\section*{Dwell time and self-interference in the group delay}

\subsection*{Premises and definitions}

\textbf{Student.} For a particle that meets a barrier I can build one time from the phases of the scattered waves and another from the probability stored inside the barrier. Both are meant to say how long the particle is held up. Why should they differ?

\textbf{Lecturer.} They differ by a term that comes from the interference of the incident and reflected waves in front of the barrier, and we shall calculate it. Here are the premises. A nonrelativistic particle of constant mass $m$ moves along the $x$ axis. The potential $V(x)$ is real, independent of time, bounded and piecewise continuous, and it vanishes outside $0\le x\le L$. I write $s$ for time, to keep the letter $t$ for the transmission amplitude. A stationary state carries the factor $e^{-iEs/\hbar}$ and obeys
\begin{equation}\label{eq:schr}
\psi''=\left(\frac{2mV}{\hbar^2}-k^2\right)\psi,\qquad
E=\frac{\hbar^2k^2}{2m},\qquad v=\frac{\hbar k}{m},
\end{equation}
with $k>0$. A prime means $\partial/\partial x$, and both $\psi$ and $\psi'$ are continuous. We take the solution with a wave of unit amplitude incident from the left:
\begin{equation}\label{eq:state}
\psi(x)=
\begin{cases}
e^{ikx}+r\,e^{-ikx}, & x\le 0,\\
t\,e^{ik(x-L)}, & x\ge L.
\end{cases}
\end{equation}

\textbf{Student.} You could have written $t\,e^{ikx}$ on the right. That changes the phase of $t$ by $kL$, so it changes the delay obtained from the energy derivative of that phase.

\textbf{Lecturer.} It does, so the convention is part of the result. The phase of $r$ refers to the entrance plane $x=0$ and the phase of $t$ to the exit plane $x=L$. With no potential, $r=0$ and $t=e^{ikL}$: the phase of $t$ includes the flight across the interval.

\textbf{Student.} And how do you know that this solution exists at every energy, with amplitudes that you may differentiate?

\textbf{Lecturer.} From the current $j=(\hbar/m)\operatorname{Im}(\psi^*\psi')$. Its derivative is $(\hbar/m)\operatorname{Im}(\psi^*\psi'')$, which vanishes by \eqref{eq:schr} because $V$ is real. Start with $e^{ik(x-L)}$ on the right and continue it to the left, where it becomes $Ae^{ikx}+Be^{-ikx}$. Equal currents on the two sides give $|A|^2-|B|^2=1$, so $A\ne0$. Dividing by $A$ produces \eqref{eq:state} with $t=1/A$ and $r=B/A$, and
\begin{equation}\label{eq:unit}
|t|^2+|r|^2=1 .
\end{equation}
The solution of a linear differential equation depends smoothly on a parameter that enters its coefficients and initial values smoothly. Hence $\psi$, $\psi'$, $r$ and $t$ are smooth in $k$, and $t$ has no zero.

Now write $t=|t|e^{i\varphi}$ and $r=|r|e^{i\theta}$, and let a dot mean $\partial/\partial k$ at fixed $x$. Since $dE/dk=\hbar v$, the group delays for transmission and reflection are defined by
\begin{equation}\label{eq:delays}
\tau_T=\hbar\frac{d\varphi}{dE}=\frac{\dot\varphi}{v},\qquad
\tau_R=\hbar\frac{d\theta}{dE}=\frac{\dot\theta}{v}.
\end{equation}
Their weighted mean and the dwell time are defined by
\begin{equation}\label{eq:times}
\tau_g=|t|^2\tau_T+|r|^2\tau_R,\qquad
\tau_D=\frac{m}{\hbar k}\int_0^L|\psi|^2\,dx .
\end{equation}
At a zero of $r$ the phase $\theta$ is undefined. There we read $|r|^2\tau_R$ as $\operatorname{Im}(r^*\dot r)/v$, which equals it elsewhere and vanishes at the zero.

\subsection*{Why these quantities are times}

\textbf{Student.} Nothing moves in a stationary state. Your definitions have the dimension of time, but what do they time?

\textbf{Lecturer.} A wave packet. Let $a(E)$ be real and smooth, let it vanish outside a closed finite interval of positive energies, and let $\int a^2\,dE=1$. With $\psi_E$ the state \eqref{eq:state} at energy $E$, form
\begin{equation}\label{eq:packet}
\Psi(x,s)=\int\frac{dE}{\sqrt{2\pi\hbar v}}\;a(E)\,\psi_E(x)\,e^{-iEs/\hbar}.
\end{equation}
The plane waves $e^{ikx}/\sqrt{2\pi\hbar v}$ are normalised to a delta function of energy, so the incident part has norm one. At fixed $x$ the packet is a Fourier transform from $E$ to $s$. Parseval's theorem gives $\int|\Psi|^2ds=\int a^2|\psi_E|^2\,dE/v$, where time integrals run over the whole real axis. Integrating over the barrier,
\begin{equation}\label{eq:dwellpacket}
\int ds\int_0^L|\Psi(x,s)|^2\,dx=\int a^2\,\tau_D\,dE .
\end{equation}
The left side is the probability of being in the interval, accumulated over time. That is the meaning of the dwell time, and it makes no distinction between the transmitted and reflected outcomes.

\textbf{Student.} For the group delays you will want to follow a peak. But $t$ depends on energy, so the packet is distorted and may have several peaks.

\textbf{Lecturer.} Then we use the first moment of the current, which needs no peak. Consider one of three waves at its own plane: the incident wave at $x=0$, the reflected wave at $x=0$, or the transmitted wave at $x=L$. Put $b=a$, $b=ar$ or $b=at$ respectively. The value of that wave, and the value of the velocity operator applied to it, counted along its direction of travel, are $f_-$ and $f_+$, where
\begin{equation}\label{eq:fpm}
f_\pm(s)=\int\frac{dE}{\sqrt{2\pi\hbar}}\;v^{\pm1/2}\,b(E)\,e^{-iEs/\hbar}.
\end{equation}
Its current is $J=\operatorname{Re}(f_-^*f_+)$. In Parseval's theorem the two powers of $v$ cancel, leaving $\int J\,ds=\int|b|^2dE$. For the first moment, use $s\,e^{-iEs/\hbar}=i\hbar\,\partial_Ee^{-iEs/\hbar}$ and integrate by parts. There is no boundary term, because $a$ vanishes at the ends. Then
\begin{equation}\label{eq:moment}
\begin{aligned}
\int s\,J\,ds&=\operatorname{Re}\int v^{-1/2}b^*\,(-i\hbar)\,\partial_E\!\left(v^{1/2}b\right)dE\\
&=\hbar\int\operatorname{Im}\left(b^*\,\partial_Eb\right)dE .
\end{aligned}
\end{equation}
The term containing the derivative of $v$ is purely imaginary and drops out of the real part.

Define the mean passage time as $\int sJ\,ds$ divided by $\int J\,ds$. For the incident wave $b$ is real, so its mean passage time at the entrance is zero, which sets the clock. For the transmitted wave $\hbar\operatorname{Im}(b^*\partial_Eb)=a^2|t|^2\tau_T$, and for the reflected wave it is $a^2|r|^2\tau_R$. The mean passage times of the outgoing waves are therefore
\begin{equation}\label{eq:means}
\bar s_T=\frac{\int a^2|t|^2\tau_T\,dE}{\int a^2|t|^2\,dE},\qquad
\bar s_R=\frac{\int a^2|r|^2\tau_R\,dE}{\int a^2|r|^2\,dE}.
\end{equation}
As the energy interval shrinks to a point at which $r\ne0$, they tend to $\tau_T$ and $\tau_R$ there. The denominators are the probabilities of the two outcomes, so the mean over both outcomes is the sum of the numerators, $\int a^2\tau_g\,dE$.

\subsection*{The identity}

\textbf{Student.} Then $\tau_g$ is fixed by the wave outside the barrier and $\tau_D$ by the wave inside. How can you relate them without solving for a particular potential?

\textbf{Lecturer.} By writing $|\psi|^2$ as a derivative with respect to $x$, so that its integral is a boundary term. Differentiate \eqref{eq:schr} with respect to $k$. The potential does not depend on $k$, so
\begin{equation}\label{eq:dotted}
\dot\psi''=\left(\frac{2mV}{\hbar^2}-k^2\right)\dot\psi-2k\psi .
\end{equation}
Define $W=\psi'^*\dot\psi-\psi^*\dot\psi'$. In its derivative the two products of first derivatives cancel, leaving $W'=\psi''^*\dot\psi-\psi^*\dot\psi''$. Because $V$ is real, $\psi^*$ also obeys \eqref{eq:schr}. Inserting that equation and \eqref{eq:dotted}, the terms with the bracket cancel, and $W'=2k|\psi|^2$. The function $W$ is continuous even where $V$ jumps, since $\psi$, $\psi'$ and their $k$ derivatives are. Therefore
\begin{equation}\label{eq:green}
2k\int_0^L|\psi|^2\,dx=W(L)-W(0).
\end{equation}

At the exit, \eqref{eq:state} gives $\psi=t$ and $\psi'=ikt$, hence $\dot\psi=\dot t$ and $\dot\psi'=it+ik\dot t$. Thus
\begin{equation}\label{eq:WL}
W(L)=-ik\,t^*\dot t-t^*(it+ik\dot t)=-2ik\,t^*\dot t-i|t|^2 .
\end{equation}
At the entrance, $\psi=1+r$ and $\psi'=ik(1-r)$, hence $\dot\psi=\dot r$ and $\dot\psi'=i(1-r)-ik\dot r$. Thus
\begin{equation}\label{eq:W0}
\begin{aligned}
W(0)&=-ik(1-r^*)\dot r-(1+r^*)\left[i(1-r)-ik\dot r\right]\\
&=2ik\,r^*\dot r-i(1+r^*)(1-r)\\
&=2ik\,r^*\dot r-i\left(1-|r|^2\right)-2\operatorname{Im}r .
\end{aligned}
\end{equation}

\textbf{Student.} Stop at that last term. In the stationary current the cross terms between the incident and reflected waves cancel. Why do they survive here?

\textbf{Lecturer.} Those containing $\dot r$ do cancel: they are $-ik\dot r$ and $+ik\dot r$ in the first line. But the derivative also acts on the factor $k$ in $\psi'=ik(1-r)$. That produces $(1+r^*)(1-r)=1-|r|^2-2i\operatorname{Im}r$, whose last term is linear in $r$ and so is a product of the incident and reflected amplitudes. Subtracting \eqref{eq:W0} from \eqref{eq:WL},
\begin{equation}\label{eq:difference}
W(L)-W(0)=-2ik\left(t^*\dot t+r^*\dot r\right)+i\left(1-|r|^2-|t|^2\right)+2\operatorname{Im}r .
\end{equation}

\textbf{Student.} The left side of \eqref{eq:green} is real, and this does not look real.

\textbf{Lecturer.} The middle term vanishes by \eqref{eq:unit}. For the first term, the polar forms give
\begin{equation}\label{eq:polar}
t^*\dot t+r^*\dot r=\frac12\frac{d}{dk}\left(|t|^2+|r|^2\right)+i\left(|t|^2\dot\varphi+|r|^2\dot\theta\right),
\end{equation}
and the real part of this vanishes, again by \eqref{eq:unit}. Equation \eqref{eq:green}, divided by $2k$, becomes
\begin{equation}\label{eq:stored}
\int_0^L|\psi|^2\,dx=|t|^2\dot\varphi+|r|^2\dot\theta+\frac{\operatorname{Im}r}{k}.
\end{equation}
Divide by $v$, use the definitions \eqref{eq:delays} and \eqref{eq:times}, and note that $kv=2E/\hbar$. The result is
\begin{equation}\label{eq:main}
|t|^2\tau_T+|r|^2\tau_R=\tau_D+\tau_I,\qquad
\tau_I=-\frac{\hbar\operatorname{Im}r}{2E}.
\end{equation}
It holds at every $E>0$ for every potential that meets our premises. We call $\tau_I$ the self-interference term.

\subsection*{The meaning of the extra term}

\textbf{Student.} A name is no explanation. If $\tau_I$ is a time, show me the probability that accumulates to give it.

\textbf{Lecturer.} It lies in front of the barrier. For $x\le0$ the density is
\begin{equation}\label{eq:fringes}
|\psi|^2=1+|r|^2+2\operatorname{Re}\left(r\,e^{-2ikx}\right),
\end{equation}
and the last term describes the fringes of the standing wave. Take a stretch $-d\le x\le0$. Since $\int_{-d}^0e^{-2ikx}dx=(e^{2ikd}-1)/(2ik)$, its dwell time is
\begin{equation}\label{eq:front}
\frac1v\int_{-d}^0|\psi|^2\,dx=\left(1+|r|^2\right)\frac dv+\frac{\hbar}{2E}\operatorname{Im}\left(r\,e^{2ikd}\right)+\tau_I .
\end{equation}
The first term is free flight: a time $d/v$ on the way in, and another $d/v$ on the way out with probability $|r|^2$. The other two terms come from the fringes. For a packet we average with the weight $a^2$, as in \eqref{eq:dwellpacket}. The average of the second term is the Fourier integral of a smooth function of $k$ confined to a finite interval, so it tends to zero as $d\to\infty$ by the Riemann--Lebesgue lemma. What remains beyond free flight is the average of $\tau_I$. It is the probability in the fringes, summed over the whole region in front of the barrier and accumulated over time. Because it is an excess over free flight, nothing requires it to be positive.

\textbf{Student.} Then I can spoil your identity. The potential vanishes for $x<0$, so I may declare that the barrier begins at $x=-d$. The dwell time then takes in some of the fringes.

\textbf{Lecturer.} It does, but the other terms change too. To give the incident wave zero phase at your new entrance, multiply $\psi$ by $e^{ikd}$. The amplitudes become $te^{ikd}$ and $re^{2ikd}$, so $\tau_T$ grows by $d/v$ and $\tau_R$ by $2d/v$. The left side of \eqref{eq:main} grows by $(|t|^2+2|r|^2)d/v=(1+|r|^2)d/v$. On the right, the dwell time grows by the whole of \eqref{eq:front}. The interference term changes from $\tau_I$ to $-\hbar\operatorname{Im}(re^{2ikd})/2E$, and this change cancels the last two terms of \eqref{eq:front}. Both sides therefore grow by the same amount. The division into two parts depends on the entrance plane, while the identity holds for each choice. From here on the entrance stays at $x=0$.

\subsection*{Symmetric barriers and negative delays}

\textbf{Student.} I wanted the transmission delay, and you have given me a mixture of two delays. Can you separate them?

\textbf{Lecturer.} Yes, under the further premise $V(L-x)=V(x)$. Then $\chi(x)=\psi(L-x)$ solves \eqref{eq:schr} at the same energy. So does $\psi^*$, and the Wronskian $Q=\psi^*\chi'-\psi'^*\chi$ is constant, since $Q'=\psi^*\chi''-\psi''^*\chi=0$. At the entrance $\chi=t$ and $\chi'=-ikt$, while at the exit $\chi=1+r$ and $\chi'=-ik(1-r)$. Hence
\begin{equation}\label{eq:wronskian}
Q(0)=-2ik\,t\,r^*,\qquad Q(L)=2ik\,t^*r .
\end{equation}
Their equality says that $\operatorname{Re}(t^*r)=0$. On any energy interval where $r\ne0$, the continuous phase difference $\theta-\varphi$ is thus a fixed odd multiple of $\pi/2$, and $\tau_R=\tau_T$. With \eqref{eq:unit} the weighted mean is then $\tau_T$. At a zero of $r$ it is also $\tau_T$, because $|t|=1$ there. For a symmetric potential, therefore,
\begin{equation}\label{eq:symmetric}
\tau_T=\tau_g=\tau_D+\tau_I .
\end{equation}

\textbf{Student.} A phase can fall as the energy rises. What stops me from designing a potential whose waves leave as early as I like?

\textbf{Lecturer.} The dwell time is the integral of a squared modulus, so $\tau_D\ge0$. Combine this with \eqref{eq:main} and with $\operatorname{Im}r\le|r|\le1$:
\begin{equation}\label{eq:bound}
\tau_g\ \ge\ -\frac{\hbar\operatorname{Im}r}{2E}\ \ge\ -\frac{\hbar|r|}{2E}\ \ge\ -\frac{\hbar}{2E}.
\end{equation}
The last member does not contain the potential. A negative $\tau_g$ requires $\operatorname{Im}r>0$, and at a given energy its magnitude cannot exceed $\hbar/2E$. Averaging with the nonnegative weight $a^2$ carries these inequalities over to packets. For a general potential they constrain the weighted mean. For a symmetric one they constrain $\tau_T$ itself, and the delay relative to free flight across the interval obeys
\begin{equation}\label{eq:advance}
\Delta\tau\equiv\tau_T-\frac Lv\ \ge\ \tau_I-\frac Lv\ \ge\ -\frac Lv-\frac{\hbar}{2E}.
\end{equation}

\textbf{Student.} Perhaps the bound is empty, and $\tau_g$ is positive for every potential.

\textbf{Lecturer.} Take a square well of width $L$ and depth $\hbar^2\beta/(mL)$, and let $L\to0$ at fixed $\beta>0$. Integrating \eqref{eq:schr} across the well shows that in this limit $\psi$ is continuous and $\psi'$ jumps by $-2\beta\psi(0)$. The conditions $t=1+r$ and $ikt-ik(1-r)=-2\beta t$ give
\begin{equation}\label{eq:well}
t=\frac{k}{k-i\beta},\qquad r=\frac{i\beta}{k-i\beta},\qquad
\operatorname{Im}r=\frac{\beta k}{k^2+\beta^2}.
\end{equation}
The phase of $t$ is $\varphi=\arctan(\beta/k)$, and the well is symmetric, so
\begin{equation}\label{eq:welldelay}
\tau_g=\frac{\dot\varphi}{v}=-\frac{\beta}{v\,(k^2+\beta^2)}=-\frac{\operatorname{Im}r}{kv}=\tau_I .
\end{equation}
The delay is negative. The dwell time vanishes with the width, and the first inequality in \eqref{eq:bound} becomes an equality.

\subsection*{The rectangular barrier}

\textbf{Student.} That example had no dwell time. I would like a case in which both parts are present and each of the three times is calculated separately.

\textbf{Lecturer.} Let $V=V_0$ for $0<x<L$, with $0<E<V_0$, and define
\begin{equation}\label{eq:kappa}
\kappa=\frac{\sqrt{2m(V_0-E)}}{\hbar},\qquad
k_0^2=k^2+\kappa^2=\frac{2mV_0}{\hbar^2}.
\end{equation}
Abbreviate $S=\sinh\kappa L$ and $C=\cosh\kappa L$. Inside the barrier $\psi''=\kappa^2\psi$, and the solution with $\psi(L)=t$ and $\psi'(L)=ikt$ is
\begin{equation}\label{eq:inside}
\psi(x)=t\left[\cosh\kappa(L-x)-\frac{ik}{\kappa}\sinh\kappa(L-x)\right].
\end{equation}
Matching the value and the slope at $x=0$ gives
\begin{equation}\label{eq:match}
1+r=t\left(C-\frac{ik}{\kappa}S\right),\qquad
1-r=t\left(C+\frac{i\kappa}{k}S\right).
\end{equation}
The sum of these equations fixes $t$, and their difference fixes $r$:
\begin{equation}\label{eq:amplitudes}
t=\frac{2k\kappa}{2k\kappa C+i(\kappa^2-k^2)S},\qquad
r=-\frac{ik_0^2S}{2k\kappa}\,t .
\end{equation}
With $C^2=1+S^2$, the squared modulus of the denominator of $t$ is
\begin{equation}\label{eq:N}
N=4k^2\kappa^2+k_0^4S^2 .
\end{equation}
It follows that $|t|^2=4k^2\kappa^2/N$ and $\operatorname{Re}t=4k^2\kappa^2C/N$, and hence that $\operatorname{Im}r=-2k\kappa k_0^2SC/N$.

For the dwell time, the bracket in \eqref{eq:inside} has a real first term and an imaginary second term, so their squared moduli add. The integrals of $\cosh^2\kappa(L-x)$ and $\sinh^2\kappa(L-x)$ over the barrier are $SC/(2\kappa)+L/2$ and $SC/(2\kappa)-L/2$. Therefore
\begin{equation}\label{eq:rectintegral}
\int_0^L|\psi|^2\,dx=\frac{|t|^2}{2\kappa^3}\left[k_0^2SC+(\kappa^2-k^2)\kappa L\right].
\end{equation}
Multiplying by $m/\hbar k$, and inserting $\operatorname{Im}r$ into the definition of $\tau_I$, we obtain
\begin{equation}\label{eq:parts}
\tau_D=\frac{2mk}{\hbar\kappa}\,\frac{k_0^2SC+(\kappa^2-k^2)\kappa L}{N},\qquad
\tau_I=\frac{2m\kappa}{\hbar k}\,\frac{k_0^2SC}{N}.
\end{equation}

\textbf{Student.} Now find the group delay without using your identity.

\textbf{Lecturer.} From \eqref{eq:amplitudes}, the phase is $\varphi=-\arctan(\eta\tanh\kappa L)$ with $\eta=(\kappa^2-k^2)/(2k\kappa)$. Since $k_0$ is fixed, $\dot\kappa=-k/\kappa$, which gives $\dot\eta=-k_0^4/(2k^2\kappa^3)$. The chain rule yields
\begin{equation}\label{eq:phidot}
\dot\varphi=-\frac{\dot\eta\,SC+\eta L\dot\kappa}{C^2+\eta^2S^2},\qquad
C^2+\eta^2S^2=\frac{N}{4k^2\kappa^2}.
\end{equation}
Substituting and dividing by $v$,
\begin{equation}\label{eq:rectdelay}
\tau_T=\frac{2m}{\hbar k\kappa}\,\frac{k_0^4SC+k^2(\kappa^2-k^2)\kappa L}{N}.
\end{equation}
Now add the two parts in \eqref{eq:parts}, taking out the common factor $2m/(\hbar k\kappa N)$. The terms in $SC$ combine to $(k^2+\kappa^2)k_0^2SC=k_0^4SC$, and the term in $L$ is $k^2(\kappa^2-k^2)\kappa L$. The sum is \eqref{eq:rectdelay}, as \eqref{eq:symmetric} requires.

\textbf{Student.} Which part is the larger?

\textbf{Lecturer.} Both are positive, and their ratio is
\begin{equation}\label{eq:ratio}
\frac{\tau_D}{\tau_I}=\frac{k^2}{\kappa^2}\left[1+\frac{\kappa^2-k^2}{k_0^2}\,\frac{\kappa L}{SC}\right]<\frac{2E}{V_0-E}.
\end{equation}
The inequality follows from $|\kappa^2-k^2|<k_0^2$ and $SC=\tfrac12\sinh2\kappa L>\kappa L$, which keep the bracket below 2. For $E\le V_0/3$ the interference term therefore exceeds the dwell time at every thickness.

\subsection*{The opaque limit}

\textbf{Student.} Surely a thicker barrier holds the particle longer, and the delay grows without limit.

\textbf{Lecturer.} Let $\kappa L\to\infty$ at fixed $k$ and $\kappa$. Both $SC$ and $S^2$ grow as $e^{2\kappa L}/4$, so $SC/N\to1/k_0^4$ and $\kappa L/N\to0$. Equation \eqref{eq:parts} then gives
\begin{equation}\label{eq:opaque}
\tau_D\to\frac{2mk}{\hbar\kappa k_0^2},\qquad
\tau_I\to\frac{2m\kappa}{\hbar k k_0^2}.
\end{equation}
Their sum is
\begin{equation}\label{eq:saturation}
\tau_T\to\frac{2m}{\hbar k\kappa}=\frac{2}{v\kappa}=\frac{\hbar}{\sqrt{E(V_0-E)}},
\end{equation}
which is independent of the thickness. The dwell time supplies the fraction $k^2/k_0^2=E/V_0$ of this limit, and self-interference supplies the remaining fraction $1-E/V_0$.

\textbf{Student.} That is worse. Now $L/\tau_T$ grows without limit. Is the particle crossing a thick barrier at any speed I please?

\textbf{Lecturer.} The quotient does grow without limit, but we have not derived it as a speed. By \eqref{eq:means}, $\tau_T$ compares the first moments of two currents, one carrying the whole incident probability and the other the transmitted fraction. That comparison assigns no path to a particle. The decomposition shows why the delay stops growing. In the same limit, at fixed $x\ge0$, equations \eqref{eq:inside} and \eqref{eq:amplitudes} give
\begin{equation}\label{eq:tail}
r\to\frac{k-i\kappa}{k+i\kappa},\qquad
\psi(x)\to\frac{2k}{k+i\kappa}\,e^{-\kappa x}.
\end{equation}
The density inside is $(4k^2/k_0^2)e^{-2\kappa x}$, which decays over the length $1/(2\kappa)$ from the entrance. Its integral is $2k^2/(\kappa k_0^2)$, and dividing by $v$ reproduces the first limit in \eqref{eq:opaque}. The fringes are fixed by $\operatorname{Im}r\to-2k\kappa/k_0^2$, which reproduces the second. Neither involves the position of the far face. Since $|r|\to1$, the identity \eqref{eq:main} makes their sum the reflection delay, and the symmetry of the barrier gives the transmission delay the same value.

\subsection*{A single AlGaAs barrier at low energy}

\textbf{Student.} How large are these times for an electron in a semiconductor structure?

\textbf{Lecturer.} Take a model of a single AlGaAs barrier between two GaAs layers. The electron moves normal to the layers in one parabolic band, its envelope function obeys \eqref{eq:schr}, and the barrier is rectangular. I assume the same effective mass $m=0.07\,m_e$ in all three layers, with $m_e$ the free-electron mass, and I assume a barrier height $V_0=250$~meV. These are round parameters of the model, and the results belong to the model. Choose the thickness $L=5$~nm and the incident energy $E=10$~meV.

The wave numbers are $k=0.136\ \mathrm{nm}^{-1}$ and $\kappa=0.664\ \mathrm{nm}^{-1}$, so $\kappa L=3.32$. The transmission probability is $0.0804$ percent, and $\operatorname{Im}r=-0.393$. Equation \eqref{eq:parts} gives
\begin{equation}\label{eq:numbers}
\tau_D=0.547\ \mathrm{fs},\qquad
\tau_I=12.922\ \mathrm{fs},
\end{equation}
while the phase derivative \eqref{eq:rectdelay} gives their sum, $\tau_T=13.469$~fs. Self-interference accounts for $95.9$ percent of the group delay. The opaque limits \eqref{eq:opaque} are $0.537$~fs and $12.898$~fs. At this thickness the dwell time lies above its limit by $1.8$ percent and the interference term above its limit by $0.18$ percent.

\textbf{Student.} Free flight across the same distance takes $L/v=22.305$~fs, which is longer than $\tau_T$. So the delay relative to free flight is negative. Does it respect your bound?

\textbf{Lecturer.} It is $\Delta\tau=-8.836$~fs. The last member of \eqref{eq:advance}, which holds for every symmetric potential of this width at this mass and energy, is $-55.2$~fs. The sharper bound, which uses the reflection amplitude of this barrier, is $\tau_I-L/v=-9.383$~fs. The delay lies above both, and its margin over the sharper bound is the dwell time, $0.547$~fs.

The group delay passes through a maximum and then levels off at the opaque limit of $13.4$~fs, while the free-flight time $L/v$ keeps growing and overtakes it. The figure shows both against the thickness $L$, together with the parts $\tau_I$ and $\tau_D$, at fixed $E=10$~meV, $V_0=250$~meV and $m=0.07\,m_e$. Self-interference supplies most of the delay at every thickness, and our barrier of $5$~nm lies beyond the crossing, where $\Delta\tau$ is negative.

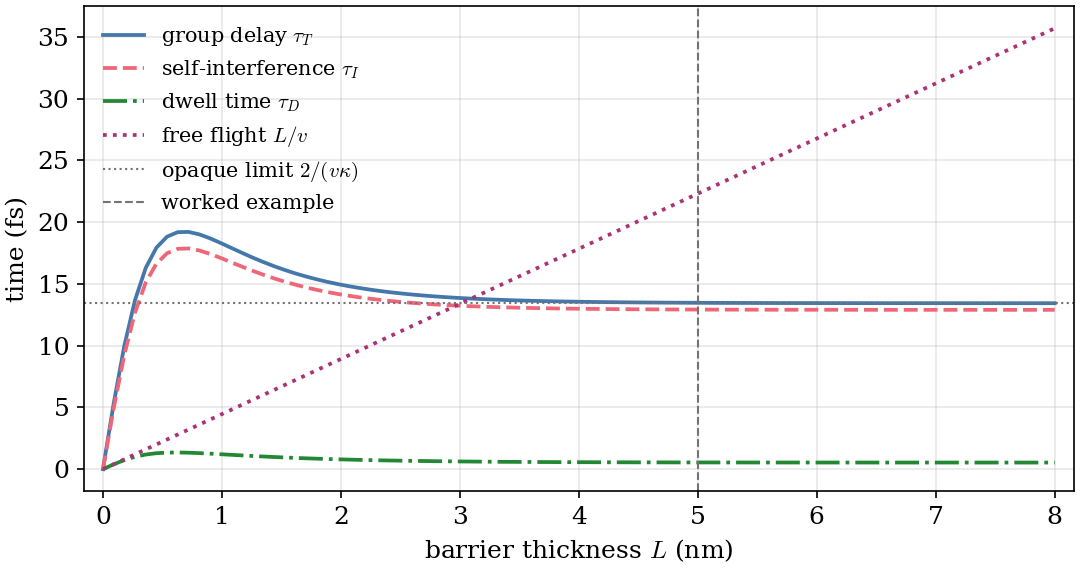

